# Motional-narrowing linewidth from a thermally excited frustrated mode

## Statement

A high-frequency adsorbate mode has the transition frequency $\omega_0$ while a low-frequency mode of the same adsorbate is in its ground state. Each quantum in the low-frequency mode shifts that transition by $d$, which may have either sign. The low-frequency mode has thermal occupation $n$ and energy relaxation rate $g$. If

$$\varepsilon=\frac{|d|\,(2n+1)}{g}\ll 1 ,$$

the high-frequency transition is, to leading order in $\varepsilon$, a Lorentzian with shift and full width at half maximum

$$\boxed{\;\Delta=n\,d,\qquad W=\frac{2d^2\,n(n+1)}{g}\;}$$

Under the premises below, a closed form holds for any $\varepsilon$. With

$$S=\sqrt{g^2-d^2+2igd(2n+1)},\qquad \operatorname{Re}S>0,$$

the dipole correlation function, after removal of $e^{-i\omega_0t}$ and normalised to 1 at $t=0$, is

$$C(t)=\frac{e^{(g+id)t/2}}{\cosh\frac{St}{2}+\dfrac{g+id(2n+1)}{S}\,\sinh\frac{St}{2}} .$$

## Conventions and premises

All of $\omega_0,\Omega,d,\Delta,W$ are angular frequencies, and $g$ is a rate. An angular frequency $w$ corresponds to the wavenumber $w/(2\pi c)$. Coherences carry the time factor $e^{-i\omega t}$.

1. **Hamiltonian.** The states $|0\rangle,|1\rangle$ of the high-frequency mode and the number operator $\hat N=a^\dagger a$ of the low-frequency mode enter as
$$H/\hbar=\omega_0|1\rangle\langle1|+\Omega\hat N+d\,\hat N\,|1\rangle\langle1| .$$
2. **Damping.** The low-frequency mode exchanges single quanta with a Markovian bath at temperature $T$. The downward rate constant is $g(n+1)$ and the upward one is $gn$, with $n=1/(e^{\hbar\Omega/k_BT}-1)$. Both are the same in $|0\rangle$ and $|1\rangle$. This form presumes $g$ and $|d|(2n+1)$ small against $\Omega$.
3. **Probe.** The light is weak, the transition dipole does not depend on the low-frequency coordinate, and $|1\rangle$ is thermally empty.
4. **Other broadening.** Further damping of the high-frequency mode is left out of $C(t)$.

Premise 2 fixes the meaning of $g$. From level $N$ the upward rate is $gn(N+1)$ and the downward rate is $g(n+1)N$. The mean occupation therefore obeys

$$\frac{d\langle N\rangle}{dt}=gn\langle N+1\rangle-g(n+1)\langle N\rangle=-g\,(\langle N\rangle-n).$$

An excess of energy decays as $e^{-gt}$, so the energy lifetime is $1/g$.

With the correlation function of premise 3, the area-normalised line is

$$I(\omega)=\frac1\pi\operatorname{Re}\int_0^\infty e^{i(\omega-\omega_0)t}\,C(t)\,dt .$$

## Proof

### Step 1: equation for the coherence

Let $\sigma=e^{i\omega_0t}\langle1|\rho|0\rangle$, an operator in the space of the low-frequency mode. Premises 1 and 2 give

$$\begin{aligned}\dot\sigma={}&-i\Omega[\hat N,\sigma]-id\hat N\sigma+g(n+1)\left(a\sigma a^\dagger-\tfrac12\{\hat N,\sigma\}\right)\\&+gn\left(a^\dagger\sigma a-\tfrac12\{aa^\dagger,\sigma\}\right).\end{aligned}$$

The coupling $d\hat N$ stands on the left of $\sigma$ alone, because it acts in $|1\rangle$ and not in $|0\rangle$.

Take the diagonal elements $s_N=\langle N|\sigma|N\rangle$. The commutator with $\hat N$ has no diagonal part. The ladder operators give $\langle N|a\sigma a^\dagger|N\rangle=(N+1)s_{N+1}$ and $\langle N|a^\dagger\sigma a|N\rangle=Ns_{N-1}$. Hence

$$\begin{aligned}\dot s_N={}&-idN s_N+g(n+1)\left[(N+1)s_{N+1}-Ns_N\right]\\&+gn\left[Ns_{N-1}-(N+1)s_N\right].\end{aligned}$$

The diagonal elements form a closed set. By the quantum regression theorem, which applies to the Markovian dynamics of premise 2, the correlation function is $C(t)=\sum_Ns_N(t)$. Its initial values are the thermal populations

$$s_N(0)=\frac{1}{n+1}\left(\frac{n}{n+1}\right)^N .$$

### Step 2: the distribution stays geometric

Insert $s_N(t)=A(t)\,x(t)^N$ and divide by $s_N$:

$$\frac{\dot A}{A}+N\frac{\dot x}{x}=-idN+g(n+1)\left[(N+1)x-N\right]+gn\left[\frac Nx-(N+1)\right].$$

Both sides are linear in $N$. Equating the constant terms and the coefficients of $N$ gives

$$\frac{\dot A}{A}=g(n+1)x-gn,$$

$$\dot x=g(n+1)x^2-\left[g(2n+1)+id\right]x+gn .$$

The initial values are $A(0)=1/(n+1)$ and $x(0)=q$, with $q=n/(n+1)<1$.

The geometric series converges at all later times. On the circle $|x|=q$,

$$\tfrac12\frac{d|x|^2}{dt}=g\left[(n+1)q^2+n\right]\operatorname{Re}x-g(2n+1)q^2 .$$

Since $\operatorname{Re}x\le q$, the right side is at most

$$gq\left[(n+1)q^2-(2n+1)q+n\right]=gq(n+1)(q-1)\left(q-\frac n{n+1}\right)=0 .$$

The trajectory starts on this circle and cannot leave the disc $|x|\le q$. The sum is therefore $C=A/(1-x)$. It is nonzero, because $A$ is $A(0)$ times an exponential.

### Step 3: reduction to a linear equation

Define the complex mean occupation

$$m=\frac{\sum_NNs_N}{\sum_Ns_N}=\frac{x}{1-x}.$$

Summing the equation for $s_N$ over $N$ cancels all gain and loss terms and leaves

$$\dot C=-id\,m\,C .$$

With $\dot m=\dot x/(1-x)^2$, $x=m/(1+m)$ and $1-x=1/(1+m)$, the equation for $x$ becomes

$$\begin{aligned}\dot m&=g(n+1)m^2-\left[g(2n+1)+id\right]m(1+m)+gn(1+m)^2\\&=gn-(g+id)m-id\,m^2 .\end{aligned}$$

Now set $y=1/C$. Then $\dot y=id\,m\,y$, and a second derivative gives

$$\ddot y=id\,y\left(\dot m+id\,m^2\right)=id\,y\left[gn-(g+id)m\right].$$

Replacing $id\,m\,y$ by $\dot y$ yields an equation with constant coefficients:

$$\ddot y+(g+id)\dot y-idgn\,y=0,\qquad y(0)=1,\qquad \dot y(0)=idn .$$

Its characteristic roots are $\left[-(g+id)\pm S\right]/2$ with

$$S^2=(g+id)^2+4idgn=g^2-d^2+2igd(2n+1).$$

The solution has the form

$$y=e^{-(g+id)t/2}\left[\cosh\frac{St}2+B\sinh\frac{St}2\right].$$

The initial slope requires $-(g+id)/2+BS/2=idn$, so $B=[g+id(2n+1)]/S$. Taking $C=1/y$ gives the closed form in the statement.

### Step 4: one exponential dominates

Write $\nu=2n+1$, $z=g+id\nu$ and

$$\lambda=\frac{g+id-S}{2},\qquad c_-=\frac{1-B}{2}=\frac{S-z}{2S}.$$

Separating the two exponentials in $y$ gives

$$C(t)=\frac{e^{\lambda t}}{1-c_-\left(1-e^{-St}\right)} .$$

The deviation of the denominator from 1 can be bounded. From the definition of $S$,

$$|S|^4=(g^2-d^2)^2+4g^2d^2\nu^2=(g^2+d^2)^2+16g^2d^2n(n+1)\ge(g^2+d^2)^2 .$$

It follows that $|S|\ge g$. Moreover,

$$(\operatorname{Re}S)^2=\tfrac12\left(|S|^2+g^2-d^2\right)\ge g^2 ,$$

so $\operatorname{Re}S\ge g$. Since $S^2-z^2=4n(n+1)d^2$ and $|S+z|\ge\operatorname{Re}(S+z)\ge2g$,

$$|c_-|=\frac{4n(n+1)d^2}{2|S|\,|S+z|}\le\frac{n(n+1)d^2}{g^2}\le\frac{\varepsilon^2}{4}.$$

The last inequality uses $4n(n+1)=\nu^2-1<\nu^2$. Because $|1-e^{-St}|\le2$, the denominator differs from 1 by at most $\varepsilon^2/2$ at every time. For $\varepsilon^2<2$,

$$\left|C(t)-e^{\lambda t}\right|\le\eta\,e^{\operatorname{Re}\lambda\,t},\qquad \eta=\frac{\varepsilon^2/2}{1-\varepsilon^2/2}.$$

### Step 5: from the exponential to the line

Let $\Delta_*=-\operatorname{Im}\lambda$ and $W_*=-2\operatorname{Re}\lambda=\operatorname{Re}S-g$. For $n>0$ and $d\ne0$ the inequality for $|S|^4$ is strict, so $W_*>0$. The transform of $e^{\lambda t}$ is

$$L(\omega)=\frac1\pi\,\frac{W_*/2}{(\omega-\omega_0-\Delta_*)^2+(W_*/2)^2} .$$

This Lorentzian has its centre at $\omega_0+\Delta_*$ and falls to half its peak at a distance $W_*/2$ on either side. Its full width is $W_*$ and its peak height is $2/(\pi W_*)$. The bound of Step 4 gives

$$|I(\omega)-L(\omega)|\le\frac{\eta}{\pi}\int_0^\infty e^{-W_*t/2}\,dt=\eta\,\frac{2}{\pi W_*}.$$

At every frequency the line thus differs from the Lorentzian by at most the fraction $\eta$ of the peak height, and $\eta$ is of second order in $\varepsilon$.

### Step 6: expansion of the root

From $S^2=z^2+4n(n+1)d^2$,

$$S=z+\frac{2n(n+1)d^2}{z}-\frac{2n^2(n+1)^2d^4}{z^3}+\dots$$

Expand $1/z=1/(g+id\nu)$ in powers of $d\nu/g$. The real and imaginary parts of $S$ then give

$$W_*=\frac{2n(n+1)d^2}{g}\left[1-(5n^2+5n+1)\frac{d^2}{g^2}+\dots\right],$$

$$\Delta_*=nd-n(n+1)(2n+1)\frac{d^3}{g^2}+\dots$$

The leading terms are $W$ and $\Delta$. Since $5n^2+5n+1=(5\nu^2-1)/4$, the first relative correction to the width is smaller than $5\varepsilon^2/4$. The first correction to the shift has magnitude $\varepsilon W/2$. Both the relative change in width and the displacement of the centre measured in widths vanish as $\varepsilon\to0$. This proves the statement. $\blacksquare$

## Consequences

**Variance and correlation time.** The thermal distribution has the variance $\langle N^2\rangle-n^2=n(n+1)$. By the equation for $\langle N\rangle$, its fluctuations have the correlation function $n(n+1)e^{-g|t|}$. The width is therefore

$$W=2\times d^2n(n+1)\times\frac1g ,$$

twice the variance of the transition frequency times its correlation time. At fixed $n$ and $d$, faster relaxation of the low-frequency mode narrows the line.

**Temperature dependence.** Inserting the thermal occupation gives

$$W=\frac{d^2}{2g\,\sinh^2(\hbar\Omega/2k_BT)} .$$

For $g$ and $d$ independent of temperature, $W$ tends to $(2d^2/g)\,e^{-\hbar\Omega/k_BT}$ when $k_BT\ll\hbar\Omega$. It tends to $(2d^2/g)(k_BT/\hbar\Omega)^2$ when $k_BT\gg\hbar\Omega$, as long as $\varepsilon\ll1$ still holds.

**Several modes.** If independent modes $j$ couple through $\sum_jd_j\hat N_j$ and have separate baths, the correlation function is the product of the single-mode functions. Exponents add, so

$$\Delta=\sum_jn_jd_j,\qquad W=\sum_j\frac{2d_j^2n_j(n_j+1)}{g_j}.$$

An independent damping factor $e^{-\Gamma_0t/2}$ of the high-frequency coherence adds $\Gamma_0$ to the full width in the same way.

## Numerical illustration: CO stretch on Pt(111)

The model places an upright CO molecule on a Pt(111) site with a threefold symmetry axis. The two lateral displacements then form a degenerate pair of frustrated translations with common $\Omega$, $d$ and $g$. They are taken as independent. The temperature is 150 K, and the model parameters are:

| Quantity | Assumed value |
|---|---|
| Wavenumber of the CO stretch, $\omega_0/(2\pi c)$ | 2000 cm⁻¹ |
| Wavenumber of each frustrated translation, $\Omega/(2\pi c)$ | 50 cm⁻¹ |
| Shift of the stretch per quantum, $d/(2\pi c)$ | −0.2 cm⁻¹ |
| Energy lifetime of each frustrated translation, $1/g$ | 1 ps |

**Occupation.** Each frustrated translation has

$$n=\frac1{e^{\hbar\Omega/k_BT}-1}=$$ 1.62.

**Conditions.** The narrowing parameter is $\varepsilon=$ 0.160, and $g/\Omega=$ 0.106. The Boltzmann factor of the excited stretch is 4.7 × 10⁻⁹, so the state $|1\rangle$ is taken as empty.

**Shift.** The two modes together give $2nd$, which corresponds to −0.650 cm⁻¹.

**Width.** One mode contributes $2d^2n(n+1)/g=$ 0.0121 ps⁻¹, or 0.0643 cm⁻¹. The pair gives

$$W=\frac{4d^2n(n+1)}{g},$$

which corresponds to a full width of **0.129 cm⁻¹**.

**Check against the closed form.** The root $S$ gives $2(\operatorname{Re}S-g)$ for the pair, or 0.125 cm⁻¹. The leading-order width exceeds this by 3.1 percent. These values belong to the model with the assumed parameters.

The line broadens as the temperature rises, and the leading-order width increasingly exceeds the width from the root $S$. Both widths are plotted for the pair of frustrated translations against $T$, with $\Omega/(2\pi c)=$ 50 cm⁻¹, $d/(2\pi c)=$ −0.2 cm⁻¹ and $1/g=$ 1 ps held fixed. The vertical line marks the 150 K of the example.

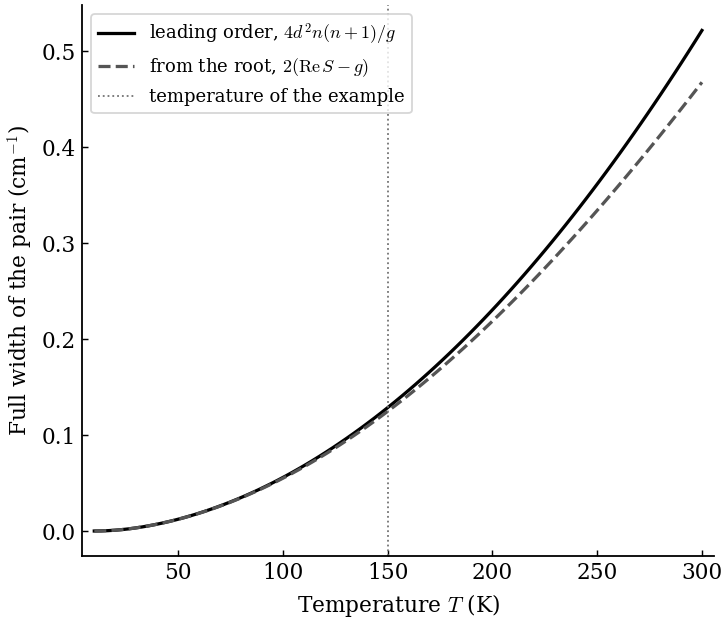

